A marked atom sits in an endless, flat triangular lattice with one empty site. It can jump only when this vacancy swaps places with it. The vacancy wanders at random, choosing each of its six neighbours with equal chance. Just after the marked atom has jumped, the vacancy lies on the site it left, drawn here as the site to its right. Let $P_k$ be the probability that the vacancy next swaps with the atom from the site $k\times60^\circ$ anticlockwise from there. Each blue arrow has length $P_k$ and points the way the atom would then jump. The values are calculated for this ideal model, and the method has one main setting: the number of steps $T$ after which the vacancy is no longer followed.

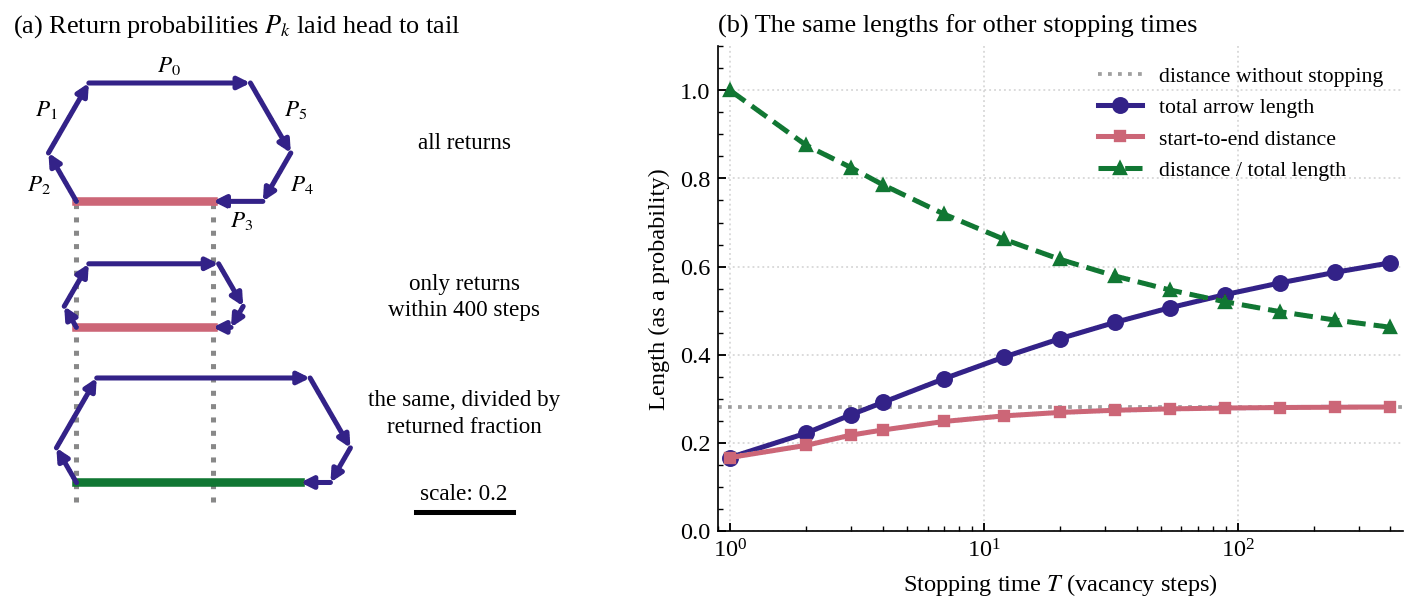

**1. What does the pink bar under the top chain tell you about the atom's motion?**

Laying arrows head to tail adds them as vectors. The chain starts at the left end of the bar and finishes at the right end, so the bar is the average next jump, measured in lattice spacings. It points right, back to where the atom came from. Against the scale bar its length is $d\approx0.28$.

This one length fixes how much slower the atom spreads. On average, a jump has a component $-d$ along the one before it, $+d^2$ along the one before that, and so on with alternating signs. Compared with independent jumps, the mean square displacement after many jumps is multiplied by

$$f=1+2(-d+d^2-d^3+\dots)=\frac{1-d}{1+d}\approx\frac{0.72}{1.28}\approx0.56 .$$

**2. In the middle chain the vacancy is followed for only 400 steps. Every arrow has shrunk, yet the bar has hardly changed. What must the missing returns look like?**

Compare the two chains arrow by arrow. $P_3$ has lost more than half its length and $P_0$ only about a fifth, so the chain has not simply been scaled down. What the arrows share is the length removed.

The last blue circle in panel (b) gives its size. The arrows total about 0.61 there, whereas the full set must total 1, because in an endless plane the vacancy is certain to return eventually. The missing 0.39, shared among six arrows, is 0.065 each. Six equal arrows, each turned by 60° from the last, form a closed hexagon, and a closed loop adds nothing to the bar.

So the late returns come almost equally from all six sides. A vacancy that has wandered for long has nearly forgotten where it started.

**3. How large must $T$ be if $d$ is to be right to about 0.002?**

Use the gap between the pink squares and the dotted line in panel (b). At $T=12$ it is about 0.02. To extrapolate, we need to know how it closes.

After $t$ steps, the vacancy's possible positions form a cloud whose area grows like $t$. The chance of finding it on any one site therefore falls like $1/t$. Only differences between the six sites matter for $d$. Near the smooth top of a cloud whose width grows like $\sqrt t$, these differences are a fraction of about $1/t$ of the height. Step $t$ thus adds something proportional to $1/t^2$, and all the steps after $T$ together add something proportional to $1/T$. (Ending walks at the marked atom does not upset this: the imbalance between opposite sides is zero at the centre.)

Ten times as many steps therefore leave a tenth of the gap: $T\approx120$ should do. Now go up from there to the blue curve and see what share of the walks has returned. The rest are still out, and the answer is already good.

Stopping too early has a definite effect. At $T=1$ the only possible return is an immediate swap back, with $d=1/6$, which would give $f=5/7\approx0.71$. A short cutoff makes the atom look too mobile.

**4. Someone discards the unfinished walks and divides by the fraction that returned. What does this assume, and would a longer run repair it?**

Division stretches the whole chain until its arrows total 1, as at the bottom of panel (a). It assumes that the missing walks will return with the same preference for the right as the early ones. Question 2 showed that they have almost none. The green bar, about 0.46 long, gives $f\approx0.54/1.46\approx0.37$ instead of 0.56.

A longer run does help, but look at the price. The green curve is the pink one divided by the blue one. For it to fall to 0.29, within 0.01 of the right value, the blue curve must reach $0.28/0.29\approx0.97$. Between $T=40$ and $T=400$ the blue curve climbs from about 0.49 to 0.61, a gain of 0.12. The remaining 0.36 would take three more such tenfold stretches, or 400,000 steps, even if the gain stayed the same. It is shrinking: the stretch from 4 to 40 brought about 0.20.

The better rule costs nothing. Let each unfinished walk contribute a zero vector, and divide by the number of walks started. The same 400 steps then give $d$ to within 0.001.